## Question

The heights $h_1,\dots,h_N$ of $N$ bumps above a flat reference plane are independent and normally distributed with common mean $\mu$ and standard deviation $s>0$. An array passes the coplanarity test if its range $R=\max_i h_i-\min_i h_i$ does not exceed a window $W$. Derive the large-$N$ law for the yield $Y=P(R\le W)$, and apply it to an array of one million indium bumps.

## Conventions

Let $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$ be the standard normal density, $\Phi$ its cumulative distribution, and $Q=1-\Phi$ its upper tail. For $N\ge 3$, the centring constant $b>0$ and the scale constant $a>0$ are defined by

$$N\,Q(b)=1,\qquad a=N\varphi(b)=\frac{\varphi(b)}{Q(b)} .$$

Both are dimensionless and depend on $N$. Since $Q$ decreases strictly to zero, $b\to\infty$ as $N\to\infty$.

**To be shown.** As $N\to\infty$, with $W$ adjusted so that $z$ stays fixed,

$$Y\to 2\sqrt z\,K_1(2\sqrt z),\qquad z=\exp\!\left[-a\left(\frac Ws-2b\right)\right],$$

where $K_1$ is the modified Bessel function of the second kind.

## Solution

### Step 1. Joint probability of the two extremes

Set $X_i=(h_i-\mu)/s$, $M=\max_i X_i$ and $m=\min_i X_i$. For $u<v$, the event $\{m>u,\ M\le v\}$ means that all $N$ independent values lie in $(u,v]$, so

$$P(m>u,\ M\le v)=[\Phi(v)-\Phi(u)]^N .$$

By symmetry $\Phi(u)=Q(-u)$. Choose $v=b+y/a$ and $u=-(b+x/a)$ with fixed real $x,y$. Then

$$P\!\left(-m<b+\frac xa,\ M\le b+\frac ya\right)=\left[1-Q\!\left(b+\frac ya\right)-Q\!\left(b+\frac xa\right)\right]^N. \tag{1}$$

The condition $u<v$ reads $2b+(x+y)/a>0$. It holds for all sufficiently large $N$, because $b\to\infty$ and, by Step 2, $a\to\infty$.

### Step 2. The normal tail

For $t>0$, write $\varphi(\tau)=\tau^{-1}\,[\tau\varphi(\tau)]$ and use $\varphi'(\tau)=-\tau\varphi(\tau)$. Integration by parts gives

$$Q(t)=\int_t^\infty\varphi(\tau)\,d\tau=\frac{\varphi(t)}t-\int_t^\infty\frac{\varphi(\tau)}{\tau^2}\,d\tau .$$

The last integral lies between $0$ and $Q(t)/t^2$. Therefore

$$\frac{1}{1+t^{-2}}<\frac{t\,Q(t)}{\varphi(t)}<1,
\qquad\text{so}\qquad
\rho(t)\equiv\frac{t\,Q(t)}{\varphi(t)}\to1\quad(t\to\infty). \tag{2}$$

Since $b/a=\rho(b)$, it follows that $b/a\to1$ and $a\to\infty$.

### Step 3. Expected number of bumps beyond the threshold

Let $t_N=b+y/a$. Then $t_N\to\infty$ and $t_N/b\to1$. With $N=1/Q(b)$,

$$N\,Q(t_N)=\frac{Q(t_N)}{Q(b)}
=\frac{\rho(t_N)}{\rho(b)}\;\frac{b}{t_N}\;\frac{\varphi(t_N)}{\varphi(b)} .$$

The first two factors tend to 1 by (2). The third is

$$\frac{\varphi(t_N)}{\varphi(b)}=\exp\!\left(-\frac{t_N^2-b^2}{2}\right)
=\exp\!\left(-\frac ba\,y-\frac{y^2}{2a^2}\right)\to e^{-y}.$$

Hence $N\,Q(b+y/a)\to e^{-y}$, and likewise $N\,Q(b+x/a)\to e^{-x}$.

### Step 4. Two independent Gumbel variables

If $c_N\to c$, then $(1-c_N/N)^N\to e^{-c}$. Applied to (1) with $c=e^{-x}+e^{-y}$, this gives

$$P\!\left(-m<b+\frac xa,\ M\le b+\frac ya\right)\to
\exp(-e^{-x})\,\exp(-e^{-y}).$$

Define $G=a(M-b)$ and $H=a(-m-b)$. The limiting joint distribution is a product, so $(G,H)$ converges in distribution to a pair of independent standard Gumbel variables, each with cumulative distribution $\exp(-e^{-g})$ and density $e^{-g}\exp(-e^{-g})$.

### Step 5. From the extremes to the range

The range is

$$\frac Rs=M-m=2b+\frac{G+H}{a}.$$

Therefore

$$R\le W\iff G+H\le \xi,\qquad \xi=a\left(\frac Ws-2b\right)=-\ln z .$$

Addition is continuous, so the continuous mapping theorem shows that $G+H$ converges in distribution to the sum of two independent Gumbel variables. That sum has a density, so its cumulative distribution is continuous and convergence holds at every fixed $\xi$. Conditioning on the first variable,

$$Y\to F(z)=\int_{-\infty}^{\infty}e^{-g}\exp(-e^{-g})\,\exp\!\left(-e^{-(\xi-g)}\right)dg .$$

### Step 6. Evaluation of the integral

Substitute $t=e^{-g}$, so that $dt=-e^{-g}dg$ and $e^{-(\xi-g)}=z/t$:

$$F(z)=\int_0^\infty\exp\!\left(-t-\frac zt\right)dt .\tag{3}$$

Next put $t=\sqrt z\,e^{\theta}$. Then $t+z/t=2\sqrt z\cosh\theta$ and $dt=\sqrt z\,e^\theta d\theta$, so

$$F(z)=\sqrt z\int_{-\infty}^{\infty}e^{\theta}e^{-2\sqrt z\cosh\theta}\,d\theta
=2\sqrt z\int_0^\infty\cosh\theta\;e^{-2\sqrt z\cosh\theta}\,d\theta .$$

The odd part $\sinh\theta$ of $e^\theta$ integrates to zero. The integral representation

$$K_1(q)=\int_0^\infty e^{-q\cosh\theta}\cosh\theta\,d\theta,\qquad q>0,$$

with $q=2\sqrt z$ gives

$$\boxed{\,Y\to 2\sqrt z\,K_1(2\sqrt z),\qquad z=\exp\!\left[-a\left(\frac Ws-2b\right)\right]\,}$$

**Check of the limits.** The integrand of (3) decreases with $z$ and is bounded by $e^{-t}$. By dominated convergence, $F\to1$ as $z\to0$ (wide window) and $F\to0$ as $z\to\infty$ (narrow window).

### Step 7. A finite-$N$ formula for comparison

Let $r=W/s$. Any one of the $N$ bumps can be the lowest. If its standardised height is $u$, the other $N-1$ must lie in $(u,u+r]$. Hence, for every finite $N\ge2$,

$$P(R\le W)=N\int_{-\infty}^{\infty}\varphi(u)\,[\Phi(u+r)-\Phi(u)]^{N-1}du. \tag{4}$$

For $r>4$ the integral may be restricted to $2-r<u<-2$ with a controlled error. Below this interval the bracket is at most $\Phi(u+r)\le\Phi(2)$. Above it, the bracket is at most $1-\Phi(u)\le\Phi(2)$. The omitted part is therefore at most $N\,\Phi(2)^{N-1}$.

## Numerical illustration

Take $N=$ 10⁶ indium bumps with standard deviation $s=$ 100 nm and a specified window $W=$ 1000 nm. The heights satisfy the independence and normality premises by assumption.

1. Solving $N\,Q(b)=1$ gives $b=$ 4.753, and $a=N\varphi(b)$ gives $a=$ 4.948.
2. The window in units of the deviation is $W/s=$ 10.0, and the reference point $\xi=0$, that is $z=1$, lies at $W=2bs=$ 950.7 nm.
3. The exponent is $\xi=a(W/s-2b)=$ 2.44, so $z=e^{-\xi}=$ 0.0871.
4. The limiting law, used as an estimate at this $N$, gives $Y\approx 2\sqrt z\,K_1(2\sqrt z)=$ 0.786.

Formula (4), integrated over the restricted interval, gives 0.800. The base-ten logarithm of the bound on the omitted part is −9990. The two yields differ by 0.013 in absolute probability.

The limiting law is compared with the finite-$N$ formula (4) as the window $W$ varies, with $N=$ 10⁶ and $s=$ 100 nm held fixed. The finite-$N$ yield lies slightly above the limiting law along the rise, including at the specified window, and the two curves merge where the yield approaches 0 or 1.

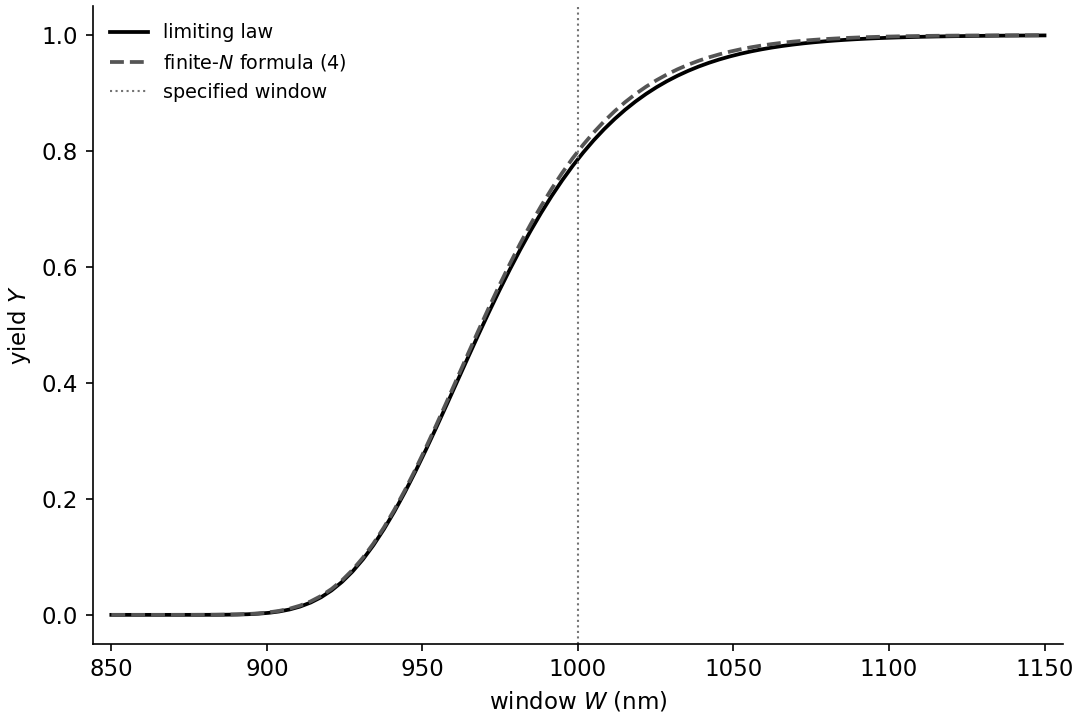

**Answer:** the extreme-value law predicts a coplanarity yield of 78.6 % for this model array.